# Does the mixed hydroxide complex matter for the pH limit of a Cu–EDTA bath?

For a divalent metal at total concentration $C$, with $\alpha_M=C/[\mathrm{M^{2+}}]$, no $\mathrm{M(OH)_2}$ precipitates while

$$\mathrm{pH}<\mathrm{p}K_w+\tfrac12\log_{10}\frac{K_{sp}\,\alpha_M}{C}.$$

The assumption examined here is that $\alpha_M$ counts one complex, $\mathrm{CuY^{2-}}$, where $\mathrm{Y^{4-}}$ is fully deprotonated EDTA. Dropping it admits $\mathrm{Cu(OH)Y^{3-}}$.

**Conventions.** Concentrations are numerical values in mol/L, activity coefficients are 1, and $\mathrm{pH}=\mathrm{p}K_w+\log_{10}x$ with $x=[\mathrm{OH^-}]$. The solid is $\mathrm{Cu(OH)_2}$, and no other copper complexes are included.

## Where the assumption enters

Define

$$K_Y=\frac{[\mathrm{CuY^{2-}}]}{[\mathrm{Cu^{2+}}][\mathrm{Y^{4-}}]},\qquad K_m=\frac{[\mathrm{Cu(OH)Y^{3-}}]}{[\mathrm{CuY^{2-}}]\,x}.$$

The copper balance gives

$$\alpha_M=1+K_Y[\mathrm{Y^{4-}}](1+K_mx).$$

The assumption sets $K_m=0$.

With total EDTA $L>C$ and nearly all copper bound, the unbound ligand is $L-C$. Both complexes hold one EDTA, so $K_m$ leaves this amount unchanged. Counting $\mathrm{HY^{3-}}$ as the one protonated form, with protonation constant $K_H$,

$$[\mathrm{Y^{4-}}]=\frac{L-C}{1+K_HK_w/x}.$$

## The correction

Near the limit, take $K_HK_w/x\ll1$ and $\alpha_M\gg1$. Setting $[\mathrm{Cu^{2+}}]x^2=K_{sp}$ then gives

$$x^2=S(1+K_mx),\qquad S=\frac{K_{sp}K_Y(L-C)}{C}.$$

Without the mixed complex, $x_0=\sqrt S$. With it, the positive root is

$$x_1=\sqrt S\left(u+\sqrt{1+u^2}\right),\qquad u=\tfrac12K_m\sqrt S.$$

The limit therefore rises by

$$\Delta\mathrm{pH}=\log_{10}\frac{x_1}{x_0}=\frac{\operatorname{asinh}u}{\ln10}.$$

For $u\ll1$, the first-order correction is $u/\ln10=K_m\sqrt S/(2\ln10)$.

## Size in the copper bath

The bath has $C=$ 0.04 M and $L=$ 0.1 M. The model uses these assumed constants:

| Constant | Assumed value |
|---|---|
| $K_{sp}$ | 2 × 10⁻²⁰ |
| $K_Y$ | 6 × 10¹⁸ |
| $K_m$ | 300 |
| $K_H$ | 1.5 × 10¹⁰ |
| $\mathrm{p}K_w$ | 14 |

They give $S=$ 0.180 and an uncorrected limit of pH 13.63. There $K_HK_w/x_0=$ 3.54 × 10⁻⁴, which justifies dropping protonation near the limit.

The mixed complex gives $u=$ 63.6. Since $u>1$, the full inverse hyperbolic sine is used, and the shift is **2.10 pH units**. The formal root is $x_1=$ 54.0 M, which lies outside the model's assumed range of hydroxide concentration, up to 1 M.

To see what happens inside that range, compare the ion product with $K_{sp}$, keeping the ligand protonation:

$$q(x)=\frac{[\mathrm{Cu^{2+}}]x^2}{K_{sp}}=\frac{x(x+b)}{S(1+K_mx)},\qquad b=K_HK_w.$$

Its derivative is positive:

$$q'(x)=\frac{b+2x+K_mx^2}{S(1+K_mx)^2}>0.$$

The largest $q$ therefore occurs at the upper end, 1 M. There $q=$ 0.0185, below 1, whereas setting $K_m=0$ gives 5.56, above 1. **Within its assumed range, the corrected model has no hydroxide precipitation limit.**

The hydroxide concentration $x$ is varied in the plot of $q(x)$, with $C=$ 0.04 M, $L=$ 0.1 M and the assumed equilibrium constants held fixed, except that $K_m=0$ in the curve without the mixed complex. That curve crosses the precipitation threshold $q=1$ near $x=$ 0.424 M. With $K_m=$ 300, $q$ also rises throughout but remains below the threshold up to 1 M.

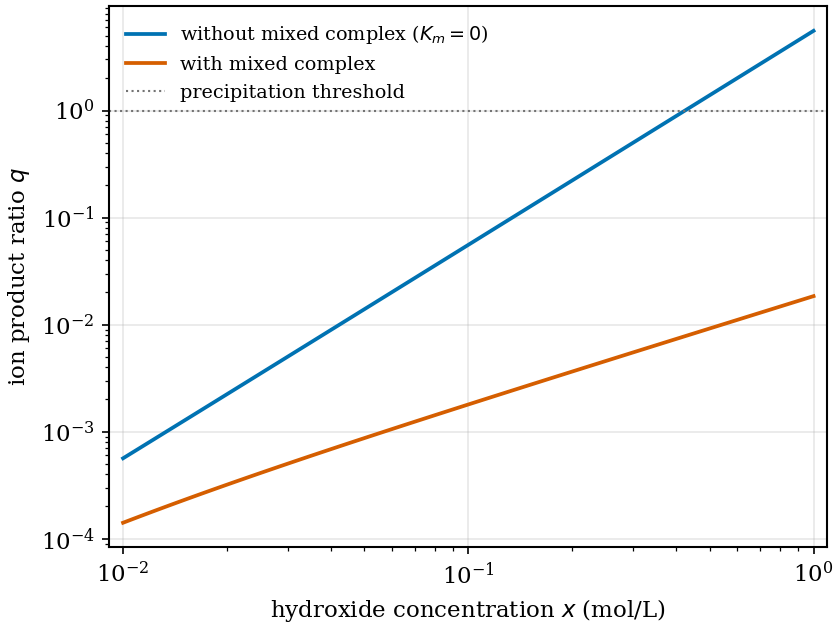

The formula for $\Delta\mathrm{pH}$ also gives a criterion for ignoring the mixed complex. To keep the shift below 0.1 pH units at this $S$, $K_m$ must be below

$$\frac{2\sinh(\Delta\mathrm{pH}\,\ln10)}{\sqrt S},$$

which is 1.10 here. The assumed $K_m$ exceeds that bound, so $\alpha_M$ of this model bath must include $\mathrm{Cu(OH)Y^{3-}}$.